Quantum and tunnelling capacitance of a double quantum dot

The statement. A gate at voltage V sets the detuning ε = qaV of a double dot with minimum gap Δ and level splitting W = √(ε² + Δ²). In equilibrium response the moving charge adds to the gate a capacitance C = C_Q + C_T, where

C_Q = (qa)² Δ² tanh(W/2kT) / (2W³),   (1a)

C_T = (qa)² ε² / [4kT W² cosh²(W/2kT)].   (1b)

C_Q is the quantum capacitance and C_T the tunnelling capacitance. At T = 0 the peak is (qa)²/(2Δ). Here q > 0 is the elementary charge, a the lever arm, k Boltzmann's constant and T the temperature. The carriers are holes of charge +q. The comments below derive the statement phrase by phrase.

1. At "a double dot": the premises.

(P1) The dots and electrodes form a network of constant capacitances, and the electrode charges follow the dot charges without delay. One gate is held at V by a source, and all other electrodes stay at fixed potentials.

(P2) The dots exchange no holes with reservoirs. Two orthonormal states are kept, |1⟩ and |2⟩, each with definite dot occupations. State |2⟩ arises from |1⟩ by the transfer of one hole from dot 1 to dot 2.

(P3) The confinement energies and the tunnelling matrix element do not depend on V, and Δ > 0.

(P4) A weakly coupled bath keeps the two states in the Gibbs distribution belonging to the momentary value of V. Comment 11 replaces this premise by a relaxation law.

(P5) The capacitance is a small-signal quantity, taken to first order in the change of V.

2. At "adds to the gate": which charge is differentiated.

The capacitance is the derivative of the charge on the gate electrode, so that charge has to be expressed through the state of the dots. Let dot i have capacitance C_gi to the gate and C_0i to the fixed electrodes, and let C_m join the two dots. With n_i holes on dot i and a potential φ_i there, the charge balance of the two dots reads

Kφ = qn + gV + b.   (2)

Here φ = (φ₁, φ₂), n = (n₁, n₂) and g = (C_g1, C_g2) are column vectors, and the constant vector b collects the fixed potentials and fixed charges. The symmetric matrix K has the diagonal elements C₁ = C_g1 + C_01 + C_m and C₂ = C_g2 + C_02 + C_m, and the off-diagonal elements −C_m.

Define the lever arms of the single dots by (a₁, a₂) = K⁻¹g. By (2), a_i is ∂φ_i/∂V at fixed occupations. If C_p is the direct capacitance from the gate to the fixed electrodes, the gate carries the charge

Q = C_p V + C_g1(V − φ₁) + C_g2(V − φ₂) + constant.

Insert φ from (2). Because K is symmetric, gᵀK⁻¹n equals a₁n₁ + a₂n₂, and so

Q = C_geo V − q(a₁n₁ + a₂n₂) + constant,   (3)

with C_geo = C_p + C_g1(1 − a₁) + C_g2(1 − a₂). The geometric capacitance C_geo is independent of the state of the dots. The quantity C in the statement is what remains of d⟨Q⟩/dV after C_geo is subtracted.

3. At "ε = qaV": a is a difference of lever arms.

At fixed electrode potentials, bringing a charge q dn_i onto dot i costs the work qφ_i dn_i. Integration with (2) from empty dots gives

U(n) = ½q² nᵀK⁻¹n + q nᵀK⁻¹(gV + b).   (4)

The part that depends on V is qV(a₁n₁ + a₂n₂). Define the detuning as the energy of |1⟩ minus that of |2⟩, without tunnelling. State |1⟩ has one more hole on dot 1 and one fewer on dot 2, so by (4) and (P3) the detuning is q(a₁ − a₂)V plus a constant. Measuring V from the point where the two energies coincide removes the constant and gives ε = qaV. Inverting K gives

a₁ = (C₂C_g1 + C_m C_g2)/(C₁C₂ − C_m²),
a₂ = (C_m C_g1 + C₁C_g2)/(C₁C₂ − C_m²),

a = a₁ − a₂ = (C_g1 C_02 − C_g2 C_01)/(C₁C₂ − C_m²).   (5)

A gate with C_g1/C_01 = C_g2/C_02 therefore has a = 0 and does not detune the dots, however strongly it couples to each. We take a ≠ 0 and number the dots so that a > 0. A positive V then pushes the hole from dot 1 to dot 2. The denominator of (5) exceeds C_g1 C_02, so a < 1.

4. At "(qa)²": why the lever arm enters twice.

Let N = |2⟩⟨2| count the transferred hole, with eigenvalues 0 and 1. The transfer lowers n₁ by one and raises n₂ by one, so (3) becomes Q = C_geo V + qaN + constant. The a in this equation is the a of the detuning, because of the symmetry of K. With dε/dV = qa,

C = qa d⟨N⟩/dV = (qa)² d⟨N⟩/dε.   (6)

One factor qa converts voltage into energy, and the other converts the transferred hole into gate charge. Reversing the sign of the carrier charge reverses both factors and leaves C unchanged.

5. At "minimum gap Δ": the factor of two.

Use Pauli matrices with σ_z = +1 on |1⟩, so that N = (1 − σ_z)/2. The mean energy of the two states multiplies the unit matrix and cancels from all occupation probabilities, so it is dropped. The relative phase of the states is chosen to make the tunnelling matrix element t_c real and positive. Then

H = (ε/2)σ_z + (Δ/2)σ_x,   Δ = 2t_c.   (7)

The two Pauli matrices anticommute and each squares to one, so H² = W²/4. The trace of H is zero, and the energies are E_± = ±W/2. Their separation W is smallest at ε = 0, where it equals Δ. The minimum gap is thus twice the matrix element.

Put cos θ = ε/W and sin θ = Δ/W. The eigenstates are

|+⟩ = cos(θ/2)|1⟩ + sin(θ/2)|2⟩,
|−⟩ = −sin(θ/2)|1⟩ + cos(θ/2)|2⟩.

The squared amplitudes of |2⟩ give the mean transferred charge in each:

N_± = ⟨±|N|±⟩ = ½(1 ∓ ε/W).   (8)

6. At "equilibrium response": the average and its derivative.

By (P4) the eigenstates have the probabilities P_± = exp(∓W/2kT)/Z, with Z = 2 cosh(W/2kT). Their difference is

p = P₋ − P₊ = tanh(W/2kT).

The Gibbs state is diagonal in the eigenbasis, so ⟨N⟩ = P₋N₋ + P₊N₊, and (8) gives

⟨N⟩ = ½[1 + (ε/W)p].   (9)

The detuning enters twice: through the composition of the eigenstates, ε/W, and through their populations, p. The product rule in (6) separates the two:

C = ½(qa)² [p d(ε/W)/dε + (ε/W) dp/dε].   (10)

Since dW/dε = ε/W, the two derivatives are

d(ε/W)/dε = 1/W − ε²/W³ = Δ²/W³,

dp/dε = (ε/W) / [2kT cosh²(W/2kT)].

The first term of (10) is then (1a) and the second is (1b). Neither is negative, and both are even in ε.

The same result follows from the free energy F = −kT ln Z. Differentiating Z = Tr exp(−H/kT) under the trace gives dF/dε = ⟨∂H/∂ε⟩ = ½ − ⟨N⟩, and hence

C = −(qa)² d²F/dε².   (11)

7. At "quantum capacitance": the response at fixed populations.

Differentiating the energies twice gives d²E_±/dε² = ±Δ²/(2W³). Therefore (1a) can be written

C_Q = −(qa)² [P₋ d²E₋/dε² + P₊ d²E₊/dε²].

Each eigenstate contributes minus its curvature. The ground state contributes a positive capacitance, and the excited state a negative one of equal size. The factor tanh(W/2kT) in (1a) is what is left after this partial cancellation.

The eigenstates of comment 5 also give ⟨+|N|−⟩ = ½ sin θ = Δ/(2W), so that

C_Q = 2(qa)² p |⟨+|N|−⟩|²/W.

The quantum term thus comes from the off-diagonal element of the charge. A change of V mixes the two eigenstates, and this moves charge while the populations stay fixed.

8. At "tunnelling capacitance": the response of the populations.

The diagonal elements (8) take the values ½ + ε/(2W) and ½ − ε/(2W), with the probabilities P₋ and P₊. The variance of this two-valued distribution is (ε/2W)²(1 − p²). Since 1 − p² = 1/cosh²(W/2kT), comparison with (1b) shows that C_T is (qa)²/kT times this variance.

Two consequences follow. At ε = 0 both eigenstates have N_± = ½, so a transition between them moves no charge, and C_T vanishes at every T > 0. At fixed ε and T → 0, the factor cosh²(W/2kT) grows exponentially in 1/T because W ≥ Δ > 0, so C_T tends to zero there too. The tunnelling term needs eigenstates that differ in charge and a population that can be shifted between them.

9. At "the peak": its position and height.

That the sum is largest at ε = 0 needs a proof, because C_T has a minimum there. Put x = W/2kT and s = Δ²/W². Equations (1a) and (1b) combine to

C = [(qa)²/(4kT)] [s (tanh x)/x + (1 − s)/cosh²x].   (12)

The last bracket is a weighted mean of two functions of x. For x > 0 we have sinh x cosh x > x, so (tanh x)/x is the larger of the two. It decreases with x, since its derivative is [1/cosh²x − (tanh x)/x]/x, and 1/cosh²x decreases as well. As |ε| grows, x rises and s falls. Both functions then drop, and weight passes to the smaller one. Hence C falls monotonically with |ε| from a single peak,

C(0) = (qa)² tanh(Δ/2kT)/(2Δ).   (13)

For T → 0 the hyperbolic tangent tends to one, and the peak becomes (qa)²/(2Δ), which is (qa)²/(4t_c). At T > 0 the inequality tanh x < x bounds the peak by (qa)²/(4kT), and this bound is approached as Δ → 0. Closing the gap at fixed temperature therefore gives a finite peak.

10. At "the peak" again: its area and width.

By (9), ⟨N⟩ runs from 0 to 1 as ε runs from −∞ to +∞. Integrating (6) over all V within the two-state model gives

∫ C dV = qa,

whatever the values of Δ and T. The area is the gate charge induced by one transfer. At fixed Δ and T the height of the peak scales as a², and its width in gate voltage as 1/a.

At T = 0 the line is C = (qa)²Δ²/(2W³). It falls to half its height where W³ = 2Δ³, so its full width at half maximum in ε is

2Δ √(2^(2/3) − 1) = 1.53 Δ.

For Δ → 0 at fixed T the line is C = (qa)²/[4kT cosh²(ε/2kT)]. It falls to half its height where cosh²(ε/2kT) = 2, so its full width is

4kT arcosh √2 = 3.53 kT.

The division into two terms has structure that their sum hides. For W ≪ kT both functions of x in (12) tend to one. Then C_Q tends to (qa)²/(4kT) times Δ²/(ε² + Δ²), and C_T tends to the same prefactor times ε²/(ε² + Δ²). The tunnelling term has a dip of full width 2Δ, which the quantum term fills.

11. At "equilibrium response" again: how slow the drive must be.

To give (P4) a time scale, write the density matrix as ρ = (1 + r·σ)/2 and the Hamiltonian as H = (W/2)u·σ, with the unit vector u = (sin θ, 0, cos θ). The Gibbs state is r_eq = −pu. The equation iħ dρ/dt = [H, ρ] makes r precess about u at the angular frequency ω₀ = W/ħ. As a model premise, add relaxation towards the momentary r_eq, at a rate Γ₁ along u and a rate Γ₂ across it:

dr/dt = ω₀ u × r − Γ₁(r − r_eq)_∥ − Γ₂(r − r_eq)_⊥.   (14)

Let the detuning oscillate about its operating point by δε, proportional to exp(iωt) with ω > 0. Take fixed axes at the operating point: u, v = (cos θ, 0, −sin θ) and the unit vector y along the y axis. They satisfy u × v = y. The drive tilts the axis of H by δθ towards v and changes the equilibrium population difference by δp, where

δθ = −Δ δε/W²,   δp = (dp/dε) δε.

The equilibrium vector therefore changes by −δp u − p δθ v. Write the change of r as r_u u + r_v v + r_y y. The difference r − r_eq is of first order, so the rates and the projections in (14) may be taken at the operating point. To first order,

iω r_u = −Γ₁(r_u + δp),
iω r_v = −ω₀ r_y − Γ₂(r_v + p δθ),
iω r_y = ω₀(r_v + p δθ) − Γ₂ r_y.

The first equation gives r_u = −δp/(1 + iω/Γ₁). The third gives r_y = ω₀(r_v + p δθ)/(Γ₂ + iω). Inserting this into the second gives r_v = −Λ p δθ, with

Λ = [ω₀² + Γ₂(Γ₂ + iω)] / [ω₀² + (Γ₂ + iω)²].

The z component of r changes by r_u cos θ − r_v sin θ, and ⟨N⟩ changes by −½ times this. Multiplying by (qa)²/δε and comparing with the two terms of (10) gives the complex capacitance

C̃(ω) = Λ C_Q + C_T/(1 + iω/Γ₁).   (15)

The two terms have separate frequency scales. For the first, subtraction and factorisation give

Λ − 1 = −iω(Γ₂ + iω) / ([Γ₂ + i(ω + ω₀)][Γ₂ + i(ω − ω₀)]).

The first factor of the denominator exceeds Γ₂ + iω in modulus, and the second has a modulus of at least ω₀ − ω when ω < ω₀. Thus

|Λ − 1| ≤ ω/(ω₀ − ω)   for ω < ω₀.   (16)

Since ħω₀ ≥ Δ, the condition ħω ≪ Δ makes Λ close to one at every detuning. Under (P1)–(P3), (P5) and (14), the sum of (1a) and (1b) is therefore the response when ħω ≪ Δ and ω ≪ Γ₁. The tunnelling term of (15) has the modulus C_T/√(1 + ω²/Γ₁²), which is at most (Γ₁/ω)C_T. For Γ₁ ≪ ω ≪ Δ/ħ the populations cannot follow the drive, and (15) reduces to C_Q wherever also (Γ₁/ω)C_T ≪ C_Q.

The added admittance is iωC̃, so the added conductance is G = −ω Im C̃. The tunnelling term contributes C_T (ω/Γ₁)/(1 + ω²/Γ₁²) to G/ω. This contribution is largest at ω = Γ₁, where it equals C_T/2.

12. At "a double dot" again: where spin enters.

If both states carry the same spin degeneracy and H acts identically on each copy, Z is multiplied by a constant. By (11), C is unchanged.

For spin readout take two holes at zero magnetic field. Let |1⟩ be the singlet with occupations (1,1) and |2⟩ the singlet with occupations (0,2). Assume that the three triplets are confined to (1,1), and that no singlet–triplet transitions occur during the measurement. A triplet then has N = 0 at every V, and by (6) it adds no capacitance. A singlet adds (15), with p referring to the two singlet levels. The difference between the two spin outcomes is therefore C̃ itself.

If the triplets instead equilibrate with the singlets and share the energy ε/2 of |1⟩, the partition function becomes Z = 2 cosh(W/2kT) + 3 exp(−ε/2kT). Equation (11) with this Z then replaces (1a) and (1b).

13. Numerical illustration: a Ge hole double dot with a large lever arm.

Take a model of a two-hole Ge double dot in its singlet states, without singlet–triplet transitions. All device parameters are assumed, so the results belong to the model, and no measured property of germanium enters.

The assumed capacitances are C_g1 = 20 aF, C_g2 = 2 aF, C_01 = 15 aF, C_02 = 33 aF and C_m = 5 aF. They give a₁ = 0.514 and a₂ = 0.114, and by (5) a = 0.400. The assumed minimum gap is Δ = 0.04 meV, so Δ/(2πħ) = 9.67 GHz. The temperature is T = 0.2 K, so kT = 0.0172 meV.

At T = 0 the peak would be (qa)²/(2Δ) = 320 aF, with a full width of 0.153 mV in gate voltage. At the given temperature the population difference at ε = 0 is 0.821, and (13) gives a peak of 263 aF. Solving (12) for half this height gives a larger full width, 0.199 mV. Integration of (1b) shows that the tunnelling term holds a fraction 0.11 of the area qa.

Now drive the gate at f = ω/2π = 300 MHz. Assume the rates Γ₁ = 1 ns⁻¹ and Γ₂ = 2 ns⁻¹, both independent of detuning. Then ħω/Δ = 0.0310 and ω/Γ₁ = 1.88. At ε = 0, |Λ − 1| is 0.0014, below the bound 0.032 from (16). The real part of the tunnelling term is reduced to a fraction 1/(1 + ω²/Γ₁²) = 0.22 of its equilibrium value. Equations (1a), (1b) and (15) give the following values, all in aF.

ε/Δ | C_Q | C_T | C_Q + C_T | Re C̃ | G/ω
0 | 263.1 | 0 | 263.1 | 263.4 | 0.3
1/2 | 197.4 | 19.2 | 216.7 | 201.8 | 8.1
1 | 105.1 | 25.9 | 131.0 | 110.8 | 10.8
2 | 28.3 | 6.6 | 34.9 | 29.8 | 2.7

In the three rows with ε ≠ 0, Re C̃ lies between C_Q and the equilibrium sum, and the loss is larger than at ε = 0. At the peak C_T vanishes, so the response there does not depend on Γ₁.

The plot below shows the five quantities of the table against the detuning, for Δ = 0.04 meV and T = 0.2 K, with Re C̃ and G/ω taken at f = 300 MHz and the assumed rates. The tunnelling term has a maximum on each side of ε = 0, yet the equilibrium sum has a single peak. Because ω exceeds Γ₁, Re C̃ stays closer to C_Q than to the sum on the flanks, and the loss G/ω follows the two maxima of C_T.

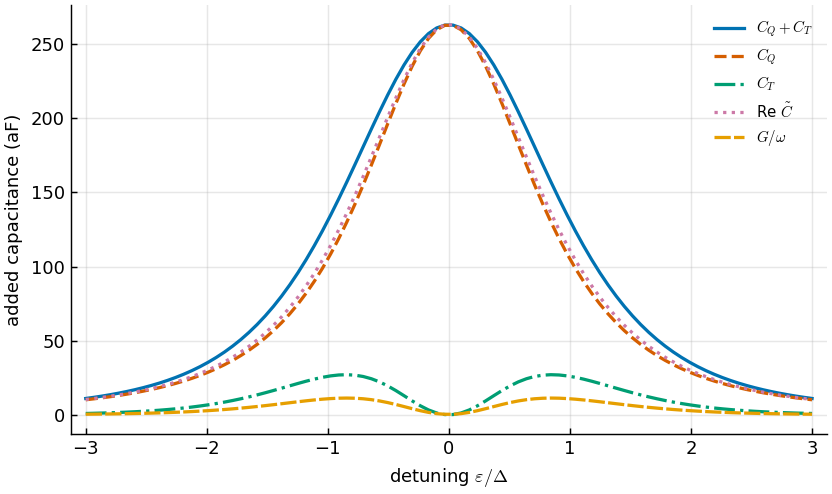

Finally, let the gate be part of an LC resonator that resonates at f when the holes are in a triplet. Assume a total capacitance C_r = 0.3 pF, which includes C_geo. The resonance frequency is proportional to the inverse square root of the capacitance, so to first order a singlet shifts it by δf = −f Re C̃/(2C_r). At ε = 0 the singlet resonance lies 132 kHz below the triplet resonance.